\section*{Bounds on the torsional rigidity of a hexagonal GaN nanowire}

\subsection*{Premises and conventions}

\begin{itemize}
\item Prismatic wire, axis $z\parallel c$, simply connected section $\Omega$ of area $A$. Linear elasticity, no electromechanical coupling, lateral surface free of traction, ends free to warp.
\item Displacement for twist per length $\vartheta$ (in radians per length):
\begin{equation}
\mathbf u=\vartheta\,(-yz,\;xz,\;w(x,y)),\qquad \mathbf q=(-y,x).
\end{equation}
\item The shear strains are $(\gamma_{xz},\gamma_{yz})=\vartheta(\nabla w+\mathbf q)$; all other strains vanish. In a hexagonal crystal with $z\parallel c$ the stresses are then $(\sigma_{xz},\sigma_{yz})=C_{44}\vartheta(\nabla w+\mathbf q)$. This law is invariant under rotation about $c$, so the facet orientation does not enter.
\item Torque $T=C_{44}J\vartheta$. Moments: $I_x=\int y^2\,dA$, $I_y=\int x^2\,dA$, $I_p=I_x+I_y$.
\item Two functionals, for $w$ free on the boundary and for $\Phi=0$ on the boundary ($\Phi\not\equiv0$):
\begin{equation}
F[w]=\int_\Omega|\nabla w+\mathbf q|^2dA,\qquad
G[\Phi]=\frac{4\left(\int_\Omega\Phi\,dA\right)^2}{\int_\Omega|\nabla\Phi|^2dA}.
\end{equation}
\end{itemize}

Data: regular hexagon of side $a=$ 50 nm, length 5000 nm, ends turned against each other by 0.1 rad; $C_{44}=$ 105 GPa for GaN (compiled value, Oses 2018). Wanted: a torque that the wire is certain to need.

For the hexagon, with apothem $h=\sqrt3\,a/2$,
\begin{equation}
A=\frac{3\sqrt3}{2}a^2,\qquad I_x=I_y=\frac{5\sqrt3}{16}a^4,\qquad I_p=\frac{5\sqrt3}{8}a^4 .
\end{equation}

\subsection*{Wrong attempt}

\textbf{This argument is wrong.}

\begin{enumerate}
\item[W1.] The energy per length of a trial warping is $\tfrac12C_{44}\vartheta^2F[w]$; that of the true state is $\tfrac12C_{44}\vartheta^2J$.
\item[W2.] A trial warping captures part of the true deformation, hence part of its energy. Trial warpings therefore bound $J$ from below, and trial stress functions bound it from above:
\begin{equation}
F[w]\le J\le G[\Phi]\qquad\text{(wrong)}.
\end{equation}
\item[W3.] Take $w=0$. Then $F[0]=I_p$, and
\begin{equation}
J\ge I_p=\frac{5\sqrt3}{8}a^4\qquad\text{(wrong)}.
\end{equation}
\item[W4.] Wrong answer: the wire needs a torque of at least 14.2 fN\,m.
\end{enumerate}

\subsection*{Symptom}

The Saint-Venant--P\'olya theorem, proved below, states $J\le A^2/(2\pi)$ for simply connected sections. For the hexagon
\begin{equation}
\frac{A^2}{2\pi}=\frac{27}{8\pi}a^4 .
\end{equation}
In units of $a^4$ this ceiling is 1.074, while the floor claimed in W3 is 1.083. The floor lies above the ceiling.

\subsection*{Faulty line}

W2. A trial warping does not capture a part of the true energy: its energy is the true energy plus a non-negative term due to its difference from the true warping, as derived below. The two families have been interchanged.

\subsection*{Mended derivation}

\paragraph{Upper bound from warpings.}
Let $w_0$ be the true warping and $\mathbf s=\nabla w_0+\mathbf q$. Equilibrium and the free surface give
\begin{equation}
\nabla\cdot\mathbf s=0\ \text{in }\Omega,\qquad \mathbf n\cdot\mathbf s=0\ \text{on }\partial\Omega
\quad\Rightarrow\quad \int_\Omega\nabla v\cdot\mathbf s\,dA=0\ \text{ for every } v .
\end{equation}
The torque is $T=\int(x\sigma_{yz}-y\sigma_{xz})\,dA$, so $J=\int\mathbf q\cdot\mathbf s\,dA$. Adding the case $v=w_0$ gives $J=\int|\mathbf s|^2dA$. With $v=w-w_0$,
\begin{equation}
F[w]=\int_\Omega|\mathbf s+\nabla v|^2dA=J+\int_\Omega|\nabla(w-w_0)|^2dA\ \ge J .
\end{equation}

\paragraph{Lower bound from stress functions.}
Let $\Phi=0$ on $\partial\Omega$ and $\boldsymbol\tau=(\partial_y\Phi,-\partial_x\Phi)$. Then $\nabla\cdot\boldsymbol\tau=0$ and $\mathbf n\cdot\boldsymbol\tau=0$ on $\partial\Omega$, so $\int\boldsymbol\tau\cdot\nabla w_0\,dA=0$. Integration by parts gives
\begin{equation}
\int_\Omega\boldsymbol\tau\cdot\mathbf s\,dA=\int_\Omega\boldsymbol\tau\cdot\mathbf q\,dA=-\int_\Omega(x\partial_x\Phi+y\partial_y\Phi)\,dA=2\int_\Omega\Phi\,dA .
\end{equation}
By the Cauchy--Schwarz inequality, $4(\int\Phi\,dA)^2\le J\int|\nabla\Phi|^2dA$. Hence
\begin{equation}
\boxed{\,G[\Phi]\le J\le F[w]\,}
\end{equation}

\paragraph{Bound by moments.}
For $w=kxy$,
\begin{equation}
F=(k-1)^2I_x+(k+1)^2I_y .
\end{equation}
The minimum is at $k=(I_x-I_y)/(I_x+I_y)$, which gives
\begin{equation}
J\le\frac{4I_xI_y}{I_x+I_y}\le I_p .
\end{equation}
The second step is $(I_x-I_y)^2\ge0$. For the hexagon $I_x=I_y$, so both bounds equal $I_p$.

\paragraph{Isoperimetric bound.}
Since $\Omega$ is simply connected and $\nabla\cdot\mathbf s=0$, there is a $\Phi_0$ with $\mathbf s=(\partial_y\Phi_0,-\partial_x\Phi_0)$. The condition $\mathbf n\cdot\mathbf s=0$ makes it constant on $\partial\Omega$; set the constant to zero. Then $2\int\Phi_0\,dA=\int|\nabla\Phi_0|^2dA=J$, so $G[\Phi_0]=J$. Also $-\nabla^2\Phi_0=\partial_xs_y-\partial_ys_x=2$, so $\Phi_0\ge0$ by the maximum principle.

Let $\Phi_0^*$ be the symmetric decreasing rearrangement of $\Phi_0$ on the disc $\Omega^*$ of area $A$. It keeps $\int\Phi_0\,dA$, and by the P\'olya--Szeg\H{o} inequality it does not raise $\int|\nabla\Phi_0|^2dA$. Therefore
\begin{equation}
J(\Omega)=G[\Phi_0]\le G[\Phi_0^*]\le J(\Omega^*)=\frac{A^2}{2\pi}.
\end{equation}
The last inequality is the lower bound applied to the disc. The last equality follows from $w_0=0$ on a disc of radius $\rho$, where $J=I_p=\pi\rho^4/2$. The circle thus attains the bound.

\subsection*{Certified interval for the hexagon}

\paragraph{Floor.}
Let $s(x,y)$ be the largest of the six products $\mathbf n_i\cdot\mathbf r/h$, with $\mathbf n_i$ the outward facet normals. Its level lines are similar hexagons, $s=1$ on the boundary, $|\nabla s|=1/h$ and $dA=2As\,ds$. For $\Phi=1-s^2$,
\begin{equation}
\int\Phi\,dA=\frac A2,\qquad \int|\nabla\Phi|^2dA=\frac{2A}{h^2}
\quad\Rightarrow\quad J\ge\frac{Ah^2}{2}=\frac{9\sqrt3}{16}a^4 .
\end{equation}

\paragraph{Ceiling.}
Let the $x$ axis be a facet normal and take $w=k\,r^6\sin6\varphi$ in polar coordinates. Since $\mathbf q\cdot\nabla w=\partial_\varphi w$ and $|\nabla w|^2=36k^2r^{10}$,
\begin{equation}
F=I_p+12kB+36k^2C,\qquad B=\int r^6\cos6\varphi\,dA,\qquad C=\int r^{10}dA .
\end{equation}
The minimum is at $k=-B/(6C)$:
\begin{equation}
J\le I_p-\frac{B^2}{C}.
\end{equation}
Integration over twelve equal triangles gives $|B|/h^8=$ 0.293 and $C/h^{12}=$ 1.06.

How far does the trial warping $w=k\,r^6\sin6\varphi$ lower the ceiling on $J$? The plot shows $F[w]/a^4$ for a regular hexagon of any side against the dimensionless amplitude $kh^4$, with horizontal lines at $I_p$, the value for $w=0$, and at the floor $Ah^2/2$. The curve dips below $I_p$ to a minimum of 1.037 at $kh^4=$ 0.0461 but stays above the floor; $J$ lies between that minimum and the floor.

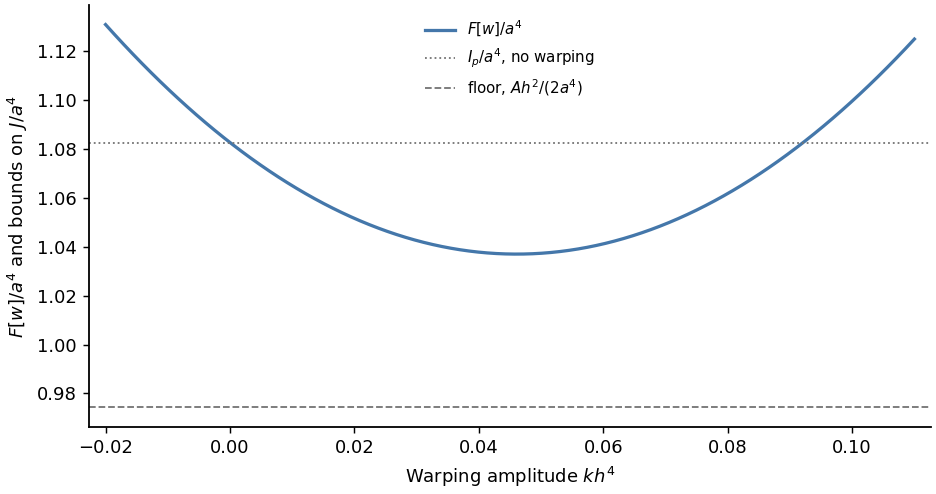

\begin{center}
\begin{tabular}{lcc}
Bound & $J/a^4$ & torque (fN\,m)\\
\hline
floor, $Ah^2/2$ & 0.9743 & 12.8\\
ceiling, $I_p-B^2/C$ & 1.037 & 13.6\\
ceiling, $A^2/(2\pi)$ & 1.074 & 14.1\\
ceiling, $I_p$ & 1.083 & 14.2
\end{tabular}
\end{center}

\subsection*{Size of the error}

The wire is certain to need 12.8 fN\,m, and its torque does not exceed 13.6 fN\,m. The wrong attempt promised at least 14.2 fN\,m. This false minimum exceeds the true torque by at least 4.40\,\% and at most 11.1\,\%. The number in W4 is a valid bound once its inequality is reversed: it is a maximum.